Student: My double-ended tuning fork has a 1 percent amplitude control error. Why should its frequency care?

Lecturer: Model the antiphase mode by mass m, damping coefficient c and restoring force k₁x + k₃x³, with k₃ > 0. Put ω₀ = 2πf₀ = √(k₁/m) and Q = mω₀/c ≫ 1. Take 90° loop phase to mean a drive proportional to velocity, cancelling the damping in steady state. Then m, k₁, k₃ and the peak amplitude A form one dimensionless group, ε = k₃A²/k₁, which fixes f/f₀.

Student: Dimensions don't give coefficients.

Lecturer: Energy conservation does. With x = A sin θ it gives dθ/dt = ω₀√(1 + εu), where u = (1 + sin²θ)/2. Writing ⟨…⟩ for the average over θ,

f₀/f = ⟨(1 + εu)^(−1/2)⟩.

Let α = δA/A be small and vary slowly compared with the oscillation. Then y = δf/f = Γα, with

Γ = d ln f/d ln A = 1 − ⟨(1 + εu)^(−3/2)⟩/⟨(1 + εu)^(−1/2)⟩,

and the one-sided spectral densities obey S_y = Γ²S_α.

Student: That hides the scaling.

Lecturer: Expand for ε ≪ 1. Since ⟨u⟩ = 3/4 and ⟨u²⟩ = 19/32, we get f₀/f = 1 − 3ε/8 + 57ε²/256 + …, hence

f/f₀ = 1 + 3ε/8 − 21ε²/256 + …,

Γ = 3ε/4 − 39ε²/64 + …,

S_y = [3k₃A²/(4k₁)]² (1 − 13ε/8 + …) S_α.

Student: Why did 3/8 become 3/4?

Lecturer: The shift is quadratic in amplitude, and (1 + α)² − 1 = 2α + α². To first order in ε, y = (3ε/4)α(1 + α/2), so linearising requires |α| ≪ 2.

Student: So S_y grows as A⁴ forever?

Lecturer: No. For ε ≫ 1, expanding in 1/ε gives

Γ = 1 − b/ε + …, b = ⟨u^(−3/2)⟩/⟨u^(−1/2)⟩ = 1.46.

Frequency becomes proportional to amplitude, and S_y saturates at S_α. The asymptotes Γ = 3ε/4 and Γ = 1 cross at ε = 4/3, where the full formula gives Γ = 0.489.

Student: Where is my fork?

Lecturer: Assume a model with f₀ = 1 MHz, k₁ = 200 N/m, k₃ = 2 × 10¹³ N/m³ and A = 100 nm. Then ε = 0.00100, far below the crossover, which lies at A = 3.65 μm. The frequency sits 375 ppm above f₀, and Γ = 7.49 × 10⁻⁴. Your 1 percent, read as an rms error, becomes 7.49 ppm rms. Assuming a flat spectrum up to 10 Hz, S_α = 1.00 × 10⁻⁵ Hz⁻¹ and S_y = 5.62 × 10⁻¹² Hz⁻¹ in that band.

Student: Then I'll shrink A indefinitely.

Lecturer: Thermal noise stops you. At temperature T, the fluctuation–dissipation theorem gives a white force density 4k_BTc. The slowly varying amplitude F of its component in phase with x has twice that density. For ε ≪ 1 this component acts as a stiffness −F/A, giving y = −F/(2k₁A). Taking F independent of α,

S_y = (3k₃A²/4k₁)² S_α + 2k_BT/(Qω₀k₁A²).

At fixed S_α, the minimum lies where the first term is half the second:

A_opt⁶ = 16k_BTk₁/(9Qω₀k₃²S_α).

Thermal noise dominates below 2^(1/6)A_opt, conversion above. With an assumed Q = 10000 at 300 K, the model gives A_opt = 4.25 nm and S_y = 5.48 × 10⁻¹⁷ Hz⁻¹.

Adding the thermal term to Γ²S_α, with the full Γ, gives the S_y plotted against A for our model fork at Q = 10000, T = 300 K and S_α = 1.00 × 10⁻⁵ Hz⁻¹, together with the two small-ε terms. The sum falls as A⁻², passes through its minimum at A_opt and then rises as A⁴. Around the crossover at A = 3.65 μm, where the thermal term is negligible, it bends away from the A⁴ law and approaches S_α.

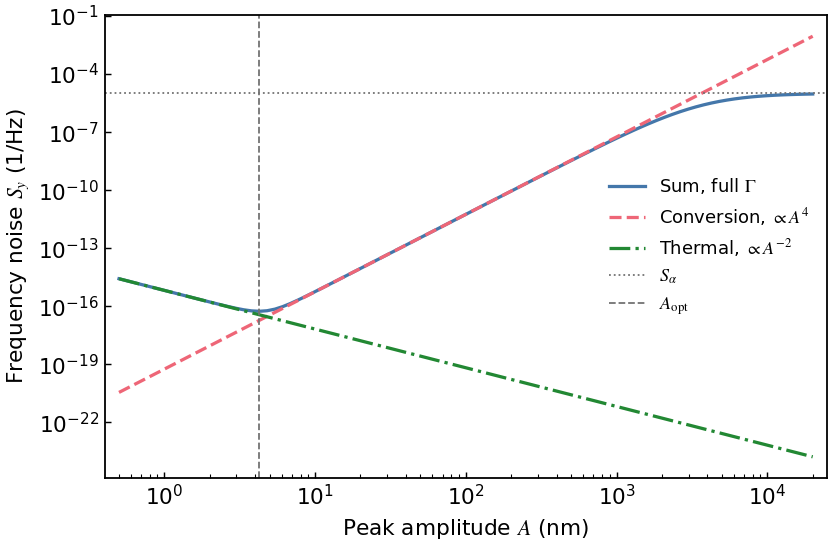

Student: And if I improve the control instead?

Lecturer: A_opt grows as S_α^(−1/6), and the minimum S_y falls as S_α^(1/3)(T/Q)^(2/3). Halving that minimum takes eight times less S_α.